# Two counts of the same carriers

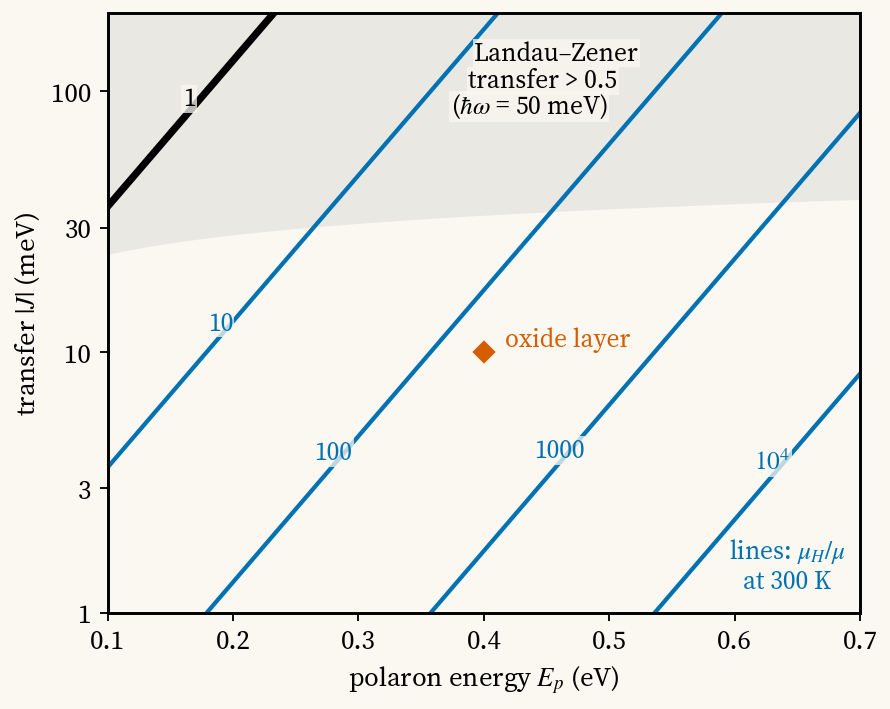

**Problem.** In a model triangular layer, small polarons hop with the help of classical phonons. The orange diamond marks round, assumed parameters, not those of a particular oxide. Conductivity gives $\sigma=nq\mu$, with carrier density $n$, charge $q$ and drift mobility $\mu$. A Hall experiment gives a coefficient of magnitude $R_H=\mu_H/\sigma$, where $\mu_H$ is the magnitude of the Hall mobility.

(a) An analyst reports the density $n_H=1/(qR_H)$. How is it related to $n$?

(b) Keeping $E_p$ fixed, can a larger $|J|$ make the two densities agree within the unshaded region?

## Solution

**(a)** Substitute $\sigma$ into $R_H$:

$$n_H=\frac{\sigma}{q\mu_H}=n\,\frac{\mu}{\mu_H},\qquad \frac{n}{n_H}=\frac{\mu_H}{\mu}.$$

The diamond lies between two contours, so we need a rule for interpolation. An ordinary hop uses one bond, and its rate goes as $J^2$. The Hall deflection comes from interference around a triangle, which goes as $|J|^3$. Hence $\mu\propto J^2$, $\mu_H\propto |J|^3/J^2=|J|$, and at fixed $E_p$

$$\frac{\mu_H}{\mu}\propto\frac{1}{|J|}.$$

Go straight up from the diamond to the line marked 100 and read the transfer there, $J_{100}$. Then

$$\frac{n}{n_H}=100\times\frac{J_{100}}{10\ \text{meV}}.$$

Your result should fall between 150 and 200: the Hall analysis misses more than 99% of the carriers. Treating 50 meV phonons quantum mechanically, with strong dispersion, lowers the ratio by a factor of about 1.6, which leaves the conclusion intact.

**(b)** Continue upwards to the grey boundary. It lies at about $2J_{100}$, so the ratio there is still about $100/2=50$. Beyond it, more than half the carriers transfer at a single level crossing, and the expansion in $J$ behind the contours fails.

So the answer is no. Now find the black line, where the densities would agree, and check which region it occupies. Over the range drawn, this hopping model never makes $n_H$ a true count where its own expansion can be trusted.